## Worked problem: current in a long-base germanium rectifier

### Statement

A one-dimensional germanium p-n junction has uniform doping on each side and is held at 300 K. The current density $J$ and the applied voltage $V$ are positive when current flows from the p side to the n side.

| Quantity | Value | Status |
|---|---|---|
| Band gap $E_g$ | 0.66 eV | compiled value, Wing 2021 |
| Donor density $N_d$, n side | 10¹⁶ cm$^{-3}$ | given |
| Acceptor density $N_a$, p side | 10¹⁷ cm$^{-3}$ | given |
| Junction area $A$ | 0.01 cm$^2$ | given |
| Least neutral lengths $W_n$, $W_p$ | 0.1 cm, 0.05 cm | given |
| Effective densities of states $N_c$, $N_v$ | 10¹⁹ cm$^{-3}$, 5 × 10¹⁸ cm$^{-3}$ | assumed |
| Minority diffusion coefficients $D_p$, $D_n$ | 25 cm$^2$/s, 50 cm$^2$/s | assumed |
| Minority lifetimes $\tau_p$, $\tau_n$ | 10⁻⁵ s, 10⁻⁶ s | assumed |

The neutral lengths run from the depletion edges to ideal ohmic contacts, where the excess carrier densities vanish.

1. Derive $J(V)$.
2. Find the saturation current density $J_0$ and the share of it carried by holes at the depletion edge on the n side.
3. Find $J$ at $V=\pm$0.2 V.
4. Find the voltage at which the current is 0.001 A.

### Solution

**Premises.** The dopants are fully ionised, the carriers obey Boltzmann statistics, and $n_i\ll N_d,N_a$. Injection is low, so the majority densities stay at $N_d$ and $N_a$. Minority carriers in the neutral regions move by diffusion. The whole voltage $V$ drops across the depletion region, where the quasi-Fermi levels $F_n$ and $F_p$ are flat and net recombination is neglected.

**1. The current–voltage law.** With $n=N_c e^{-(E_c-F_n)/kT}$ and $p=N_v e^{-(F_p-E_v)/kT}$, the product is

$$np=n_i^2e^{(F_n-F_p)/kT},\qquad n_i^2=N_cN_ve^{-E_g/kT}.$$

Across the depletion region $F_n-F_p=qV$. At its n-side edge $n=N_d$, so the excess hole density there is

$$\delta p(0)=\frac{n_i^2}{N_d}\left(e^{qV/kT}-1\right).$$

Let $s$ be the distance from this edge into the n region. In steady state the excess holes obey

$$D_p\frac{d^2\delta p}{ds^2}=\frac{\delta p}{\tau_p}.$$

With $L_p=\sqrt{D_p\tau_p}$ and $\delta p(W_n)=0$, the solution is

$$\delta p(s)=\delta p(0)\,\frac{\sinh[(W_n-s)/L_p]}{\sinh(W_n/L_p)}.$$

The hole current density at the edge is therefore

$$J_p=-qD_p\left.\frac{d\,\delta p}{ds}\right|_{0}=\frac{qD_p}{L_p}\,\delta p(0)\coth\frac{W_n}{L_p}.$$

In a long base, $W_n\gg L_p$, the hyperbolic cotangent tends to 1 and $\delta p(s)$ tends to $\delta p(0)e^{-s/L_p}$. The recombination in the n region then accounts for the whole hole current:

$$q\int_0^\infty\frac{\delta p}{\tau_p}\,ds=\frac{qL_p}{\tau_p}\,\delta p(0)=\frac{qD_p}{L_p}\,\delta p(0).$$

On the p side, under forward bias, electrons diffuse away from the junction in the opposite direction to the holes; under reverse bias both directions reverse. The electron charge is negative, so in either case the electron current has the same sign as the hole current. With $L_n=\sqrt{D_n\tau_n}$ and $W_p\gg L_n$,

$$J_n=\frac{qD_n}{L_n}\frac{n_i^2}{N_a}\left(e^{qV/kT}-1\right).$$

Without net recombination in the depletion region, $J_p$ and $J_n$ are each the same at its two edges. Their sum is the total current density:

$$\boxed{J=J_0\left(e^{qV/kT}-1\right),\qquad J_0=qn_i^2\left(\frac{D_p}{L_pN_d}+\frac{D_n}{L_nN_a}\right)}$$

**2. Saturation current.** The intrinsic density follows from

$n_i^2$ = (10¹⁹ cm$^{-3}$)(5 × 10¹⁸ cm$^{-3}$) exp(−25.53) = 4.09 × 10²⁶ cm$^{-6}$,

so $n_i$ = 2.02 × 10¹³ cm$^{-3}$. The diffusion lengths are

$L_p$ = [(25 cm$^2$/s)(10⁻⁵ s)]$^{1/2}$ = 0.0158 cm,

$L_n$ = [(50 cm$^2$/s)(10⁻⁶ s)]$^{1/2}$ = 0.00707 cm.

The hole term of $J_0$ is

$J_{p0}$ = (1.602 × 10⁻¹⁹ C)(4.09 × 10²⁶ cm$^{-6}$)(25 cm$^2$/s) / [(0.0158 cm)(10¹⁶ cm$^{-3}$)] = 1.04 × 10⁻⁵ A/cm$^2$.

The electron term is

$J_{n0}$ = (1.602 × 10⁻¹⁹ C)(4.09 × 10²⁶ cm$^{-6}$)(50 cm$^2$/s) / [(0.00707 cm)(10¹⁷ cm$^{-3}$)] = 4.63 × 10⁻⁶ A/cm$^2$.

Hence $J_0$ = **1.50 × 10⁻⁵ A/cm$^2$** for this model rectifier, and holes carry the fraction 0.691 of it at the n-side edge.

**3. Forward and reverse bias.** The thermal voltage is $kT/q$ = 0.02585 V, so $q|V|/kT$ = 7.74. Then

$J(+$0.2 V$)$ = (1.50 × 10⁻⁵ A/cm$^2$)(e$^{q|V|/kT}$ − 1) = **0.0343 A/cm$^2$**,

$J(-$0.2 V$)$ = (1.50 × 10⁻⁵ A/cm$^2$)(e$^{-q|V|/kT}$ − 1) = **−1.50 × 10⁻⁵ A/cm$^2$**.

The ratio of their magnitudes is $e^{q|V|/kT}$ = 2290.

The forward current density climbs by orders of magnitude as $|V|$ grows, while the reverse one levels off at $J_0$. Both magnitudes are plotted on a logarithmic scale against $|V|$, at 300 K and with the doping and material parameters of the table held fixed.

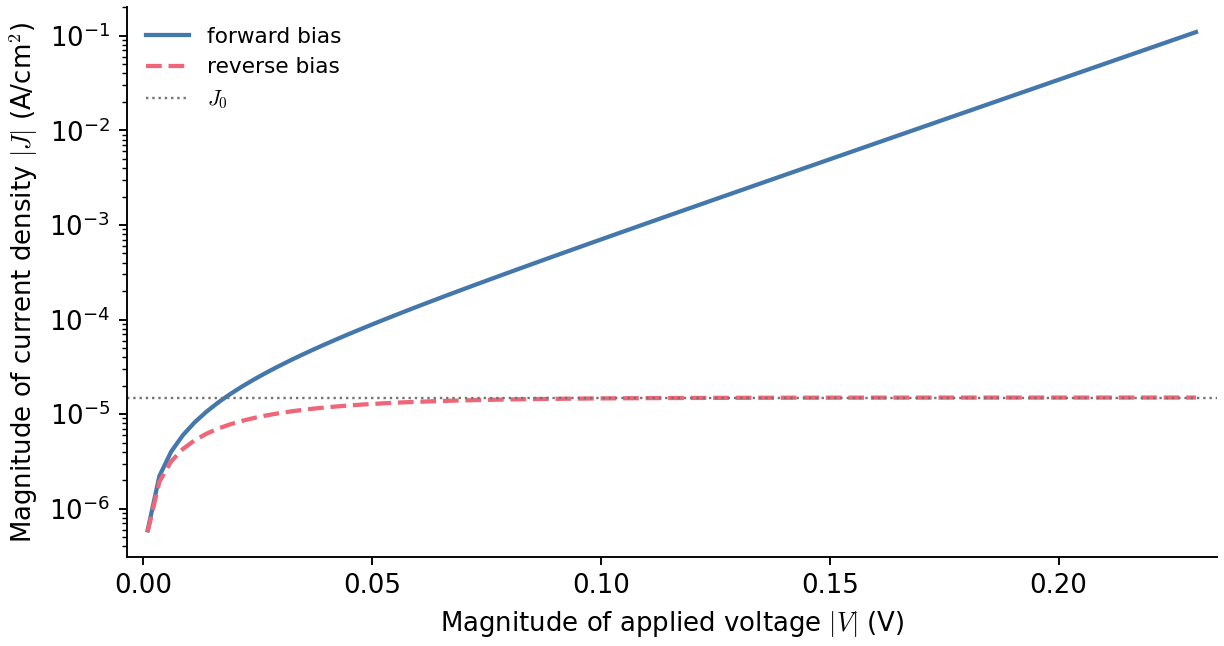

**4. Voltage at a set current.** Inverting $I=AJ$ gives

$$V=\frac{kT}{q}\ln\left(1+\frac{I}{AJ_0}\right).$$

Here $AJ_0$ = (0.01 cm$^2$)(1.50 × 10⁻⁵ A/cm$^2$) = 1.50 × 10⁻⁷ A, so

$V$ = (0.02585 V) ln[1 + (0.001 A)/(1.50 × 10⁻⁷ A)] = **0.228 V**.

**Consistency of the premises.** The ratio $n_i/N_d$ is 0.00202, and $n_i/N_a$ is smaller because $N_a>N_d$. Of the three biases, the one in part 4 gives the largest excess densities: $\delta p(0)/N_d$ = 0.0273 on the n side and $\delta n(0)/N_a$ = 2.73 × 10⁻⁴ on the p side. Injection is therefore low in all three cases. The lengths satisfy $W_n/L_p\ge$ 6.32 and $W_p/L_n\ge$ 7.07. Replacing both hyperbolic cotangents by 1 thus changes $J$ by a fraction of at most 6.4 × 10⁻⁶.